# Appendix. The field at a silicon scallop cusp: a wrong corner exponent and its correction

The field in a via liner near a cusp of the silicon sidewall follows a power law whose exponent is set by the opening angle of the dielectric. The attempt in Section 2 uses the opening angle of the silicon instead, and **its answer is wrong**.

## 1. Geometry and premises

The sidewall is a row of concave scallops of pitch $p$, which meet in cusps that point into the via. In a section containing the via axis, $x$ runs along the axis and $y$ points from the wall into the via. At a cusp, the tangent to each flank makes an angle $\alpha$ with the via axis, where $0<\alpha<\pi/2$. The limit $\alpha\to0$ is a smooth wall. The full turn around the cusp is divided into a silicon angle $\gamma$ and an oxide angle $\beta$:

$$
\gamma=\pi-2\alpha,\qquad \beta=\pi+2\alpha. \tag{1}
$$

Angles in formulas are in radians. The premises are as follows.

- The via radius is much larger than the pitch and the liner thickness $t$, so the problem is two-dimensional in $x$ and $y$.
- The accumulated silicon is treated as a conductor at potential $\phi=0$. The barrier metal on the other face of the liner is a conductor at $\phi=V>0$.
- The liner is a uniform, isotropic, linear dielectric without charge, so $\nabla^2\phi=0$ in it.
- The cusp is mirror-symmetric, and its tip is rounded to a radius of curvature $r$ much smaller than $w=\min(p,t)$.

The reference field is that of a flat liner, $E_0=V/t$. The amplification is $K=E_{\mathrm{tip}}/E_0$, where $E_{\mathrm{tip}}$ is the field magnitude in the oxide at the tip.

The worked setting has $t$ = 200 nm, $\alpha$ = 30° and $r$ = 5 nm, so that $\gamma$ = 120° and $\beta$ = 240°. A drop of $V$ = 10 V across the liner gives $E_0$ = 5.00 × 10⁵ V/cm. For this setting we assume a model with $p\gg t$: an isolated cusp whose flanks become straight away from the tip. The metal surface consists of two planes parallel to those flanks at distance $t$, which meet in a mitred corner. Hence $w=t$, and the numerical results belong to this model.

## 2. The attempt (wrong)

**Step W1.** Take polar coordinates $(\rho,\theta)$ about the apex of the sharp cusp, with $\theta=0$ on one flank. The function

$$
\phi=C\rho^{\nu}\sin\nu\theta,\qquad |\mathbf E|=\nu|C|\,\rho^{\nu-1} \tag{2}
$$

solves Laplace's equation and vanishes on that flank. A potential that tends to zero at the apex requires $\nu>0$.

**Step W2.** The cusp is a wedge of angle $\gamma$, so the second flank lies at $\theta=\gamma$. The potential vanishes there if $\sin\nu\gamma=0$, and the smallest positive root is $\nu=\pi/\gamma$.

**Step W3.** The field then varies as $\rho^{\sigma}$, with

$$
\sigma=\frac{\pi}{\gamma}-1=\frac{2\alpha}{\pi-2\alpha}.
$$

**Step W4.** Set the field equal to $E_0$ at $\rho=w$, and evaluate it at $\rho=r$, where the rounding cuts off the power law:

$$
K_{\mathrm{wrong}}=\left(\frac{r}{w}\right)^{2\alpha/(\pi-2\alpha)}\qquad\text{(wrong)}. \tag{3}
$$

In the worked setting $\sigma=1/2$. The attempt gives $K_{\mathrm{wrong}}$ = 0.158 and a tip field of 7.91 × 10⁴ V/cm. It concludes, wrongly, that the oxide at the cusp is less stressed than a flat liner.

## 3. The symptom

Equation (3) says that sharpening a protruding conductor lowers the field at its tip, and that the field vanishes as $r\to0$. This contradicts a lower bound that follows from the maximum principle for harmonic functions.

Put the tip at $y=0$, so that the silicon surface lies in $y\le0$. Let $h$ be the largest value of $y$ on the metal surface, and compare $\phi$ with the linear function $\psi=Vy/h$. On the silicon, $\psi\le0=\phi$. On the metal, $\psi\le V=\phi$. The difference $\phi-\psi$ is harmonic, bounded below and non-negative on both electrodes, so it is non-negative throughout the liner. It vanishes at the tip, and its derivative along $y$ there cannot be negative. Therefore

$$
E_{\mathrm{tip}}\ge\frac{V}{h},\qquad K\ge\frac{t}{h}. \tag{4}
$$

For the mitred liner, the corner of the metal lies a distance $t/\cos\alpha$ above the sharp silicon apex. Rounding the silicon with a circular arc tangent to both flanks puts the centre of the arc $r/\cos\alpha$ below that apex, so

$$
h=\frac{t}{\cos\alpha}+r\left(\frac{1}{\cos\alpha}-1\right).
$$

In the worked setting $h$ = 232 nm, and Eq. (4) demands $K\ge$ 0.863. The value from Eq. (3) falls short of this bound by a factor of 5.46. No constant prefactor can repair it: as $r\to0$ the bound tends to $\cos\alpha>0$, whereas Eq. (3) tends to zero. The fault is in the exponent.

## 4. The faulty line

The faulty line is Step W2, in the words "the second flank lies at $\theta=\gamma$". Laplace's equation is being solved in the oxide. The coordinate $\theta$ must therefore sweep from one flank to the other through the oxide, and it reaches the second flank at $\theta=\beta$.

The interval $0<\theta<\gamma$ describes an oxide wedge of opening $\gamma$, which is a notch in the silicon. Exchanging $\gamma$ and $\beta$ in Eq. (1) is the same as replacing $\alpha$ by $-\alpha$, so the attempt has found the corner exponent of a notch and assigned it to a protrusion.

The trial potential shows the fault directly. Since $\gamma<\beta$, the factor $\sin(\pi\theta/\gamma)$ changes sign at $\theta=\gamma$, inside the oxide. The maximum principle requires $0<\phi<V$ there, so this function cannot be the leading term of the potential.

In the worked setting a check of the boundary values misses the slip. Here $\beta=2\gamma$, so $\sin(\pi\theta/\gamma)$ vanishes on the true second flank as well. The check that exposes it is the sign: the trial potential has a node on the bisector of the oxide and is negative on one side of it.

## 5. The mended derivation

### The exponent

With $\phi=0$ at $\theta=0$ and at $\theta=\beta$, Eq. (2) requires $\nu=n\pi/\beta$ with $n=1,2,\dots$ Near the sharp apex,

$$
\phi=\sum_{n\ge1}C_n\,\rho^{n\pi/\beta}\sin\frac{n\pi\theta}{\beta}.
$$

By orthogonality of the sines,

$$
C_1=\frac{2}{\beta}\,\rho^{-\pi/\beta}\int_0^{\beta}\phi\,\sin\frac{\pi\theta}{\beta}\,d\theta .
$$

Both factors in the integrand are positive, so $C_1>0$ and the first term dominates as $\rho\to0$. The field varies as $\rho^{-s}$, with

$$
s=1-\frac{\pi}{\beta}=\frac{2\alpha}{\pi+2\alpha}. \tag{5}
$$

In the worked setting $s=1/4$. The function used in the attempt is there the term $n=2$, which is odd about the bisector and has zero coefficient at a symmetric cusp.

Repeating Step W4 with the exponent (5) gives the scaling law

$$
E_{\mathrm{tip}}\simeq\kappa\,E_0\left(\frac{w}{r}\right)^{2\alpha/(\pi+2\alpha)}. \tag{6}
$$

The matching argument leaves the prefactor $\kappa$ open and takes the outer length $w$ for granted. Two conformal maps determine both, one for $t\ll p$ and one for $p\ll t$. In each we write $z=x+iy$ and $\zeta=u+iv$, and define $a=2\alpha/\pi$, so that $s=a/(1+a)$. In each, the rounded silicon surface is taken to be an equipotential $v=\delta$ of the sharp cusp, with $\delta$ chosen to give the tip radius $r$. This choice fixes the shape of the rounding.

### Liner thin compared with the pitch

On the strip $0<v<\pi$, with the principal branch of the power, take

$$
\frac{dz}{d\zeta}=L\,e^{-i\alpha}\tanh^{a}\frac{\zeta}{2}.
$$

On both edges of the strip the hyperbolic tangent is real, with argument $\pi$ for $u<0$ and $0$ for $u>0$. Each edge thus maps to a line that rises at angle $\alpha$, turns at $u=0$ and falls at angle $\alpha$. The edge $v=\pi$ is the mitred metal surface.

Far from the cusp $|dz/d\zeta|\to L$, so the distance between the silicon at $v=\delta$ and the metal is $t=L(\pi-\delta)$. The potential is $\phi=V(v-\delta)/(\pi-\delta)$. Dividing its gradient in the $\zeta$ plane by $|dz/d\zeta|$ gives

$$
|\mathbf E|=E_0\left|\coth\frac{\zeta}{2}\right|^{a}
=E_0\left(\frac{\cosh u+\cos v}{\cosh u-\cos v}\right)^{a/2}.
$$

For $\delta<\pi/2$ this is largest at the tip, $\zeta=i\delta$, and it tends to $E_0$ along the flanks.

The tangent angle of the silicon surface is $\chi=\arg(dz/d\zeta)$, and $d\chi/du=\operatorname{Im}(a/\sinh\zeta)$. At the tip this derivative equals $-a/\sin\delta$. The radius of curvature is $|dz/d\zeta|$ divided by $|d\chi/du|$, so

$$
K=\cot^{a}\frac{\delta}{2},\qquad
\frac{r}{t}=\frac{\tan^{a}(\delta/2)\,\sin\delta}{a\,(\pi-\delta)}. \tag{7}
$$

For $\delta\ll1$ these relations become $K\simeq(\delta/2)^{-a}$ and $r/t\simeq(\delta/2)^{1+a}/\alpha$. Eliminating $\delta$ yields

$$
K\simeq\left(\frac{t}{\alpha\,r}\right)^{s}. \tag{8}
$$

This is Eq. (6) with $w=t$ and $\kappa=\alpha^{-s}$.

### Pitch small compared with the liner

For a periodic wall take, in $v>0$,

$$
\frac{dz}{d\zeta}=\frac{p}{2\pi}\left(1-e^{i\zeta}\right)^{a}.
$$

On $v=0$ and for $0<u<2\pi$, we have $1-e^{iu}=2\sin(u/2)\,e^{i(u-\pi)/2}$. The tangent angle therefore runs from $-\alpha$ to $+\alpha$ and traces one concave scallop between two cusps. The mean of $dz/d\zeta$ over a period in $u$ is $p/2\pi$, so the pitch is $p$.

Place the metal at $v=\delta+2\pi t/p$. Then $t$ is the separation of the electrodes in $y$, averaged over $u$, and the metal surface becomes flat for $p\ll t$. The potential is linear in $v$, and $|\mathbf E|=E_0|1-e^{i\zeta}|^{-a}$. At the tip $d\chi/du=-a/(e^{\delta}-1)$, which gives

$$
K=\left(1-e^{-\delta}\right)^{-a},\qquad
\frac{r}{p}=\frac{\left(1-e^{-\delta}\right)^{a}\left(e^{\delta}-1\right)}{2\pi a}.
$$

For $\delta\ll1$ we find $K\simeq\delta^{-a}$ and $r/p\simeq\delta^{1+a}/(4\alpha)$, so

$$
K\simeq\left(\frac{p}{4\alpha\,r}\right)^{s}. \tag{9}
$$

This is Eq. (6) with $w=p$ and $\kappa=(4\alpha)^{-s}$. In both limits the outer length is the smaller of pitch and thickness, and the exponent is that of Eq. (5). At $\alpha$ = 30° the prefactor is 1.18 for $t\ll p$ and 0.831 for $p\ll t$.

## 6. The size of the error

The effect of the slip by itself is found by comparing Eqs. (3) and (6) with the same unit prefactor:

$$
\frac{(w/r)^{s}}{K_{\mathrm{wrong}}}=\left(\frac{w}{r}\right)^{s+\sigma},\qquad
s+\sigma=\frac{4\pi\alpha}{\pi^2-4\alpha^2}. \tag{10}
$$

In the worked setting $w/r$ = 40 and $s+\sigma=3/4$. The mended power law gives $(w/r)^s$ = 2.51 against the wrong value 0.158, a factor of 15.9.

With the prefactor included, Eq. (8) gives $K$ = 2.96. Solving Eq. (7) without the small-$\delta$ expansion gives $\delta$ = 0.0760 and $K$ = 2.97, so Eq. (8) is low by 0.57 percent. For this rounding the distance from the tip to the metal corner is

$$
h=L\int_\delta^\pi\tan^a\frac{v}{2}\,dv,
$$

which equals 235 nm. The bound (4) is then $K\ge$ 0.850, and the mended result satisfies it.

The table compares the results at fixed $t$ and $\alpha$ for three tip radii.

| $r$ (nm) | Wrong, Eq. (3) | $(w/r)^s$ | $K$, Eq. (8) | $K$, Eq. (7) | Eq. (7) divided by Eq. (3) |
|---|---|---|---|---|---|
| 10 | 0.224 | 2.11 | 2.49 | 2.51 | 11.2 |
| 5 | 0.158 | 2.51 | 2.96 | 2.97 | 18.8 |
| 1 | 0.0707 | 3.76 | 4.42 | 4.43 | 62.6 |

The error grows as the tip sharpens. By Eq. (6), halving the radius multiplies the tip field by 1.19, whereas Eq. (3) multiplies it by 0.707.

For the 200 nm liner with a 5 nm tip at 10 V, the model's tip field is 1.49 × 10⁶ V/cm. The attempt gave 7.91 × 10⁴ V/cm, too low by a factor of 18.8. It also ranks the tip below the flanks, although the tip carries the largest field in the liner. Taking the flank field $E_0$ as the peak would overstate, by a factor of 2.97, the voltage at which the oxide first reaches any prescribed limiting field.

The tip radius $r$ is varied in the figure, which shows the amplification $K$ on logarithmic axes at fixed $t$ = 200 nm and $\alpha$ = 30°. The mended power law, Eq. (8), has slope $-1/4$ and follows Eq. (7) closely, so the field rises as the tip sharpens. The wrong result, Eq. (3), has slope $+1/2$ and lies below the bound $t/h$ of Eq. (4), evaluated for the rounding of Eq. (7), over the whole range shown.

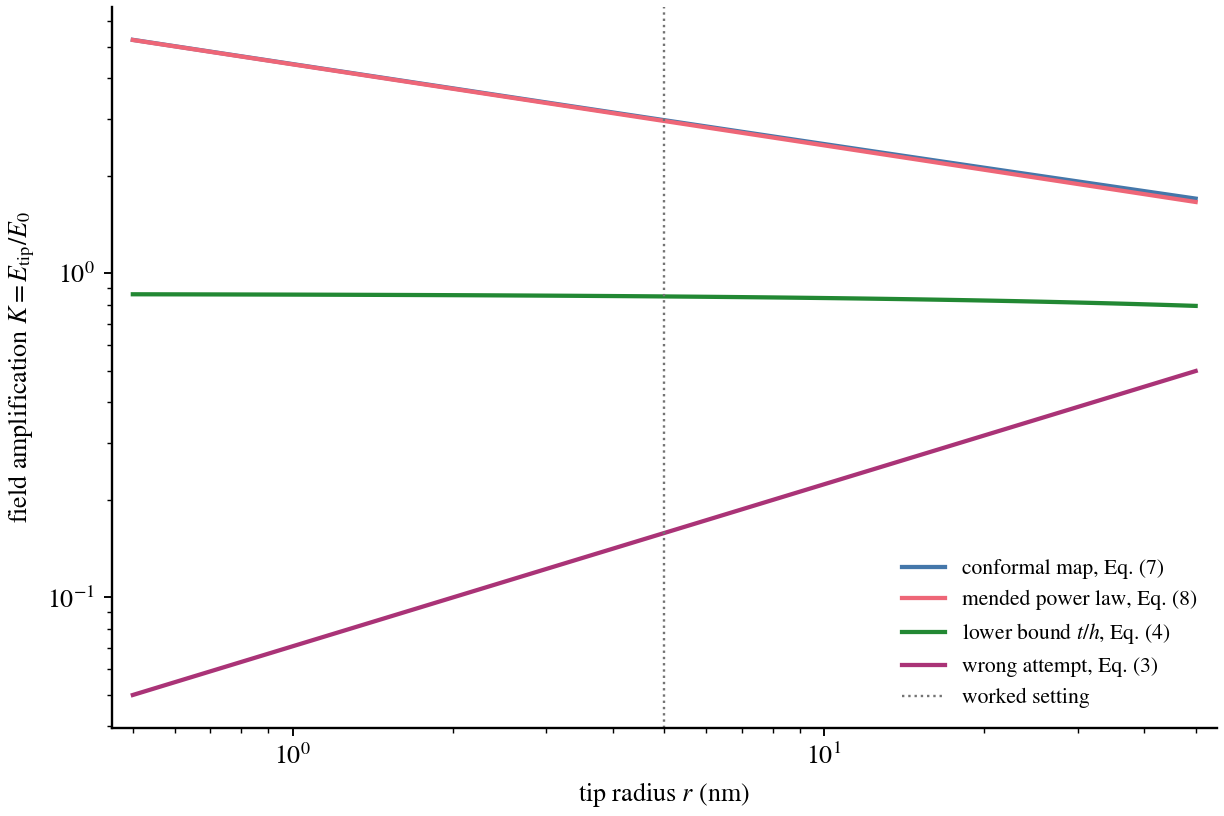

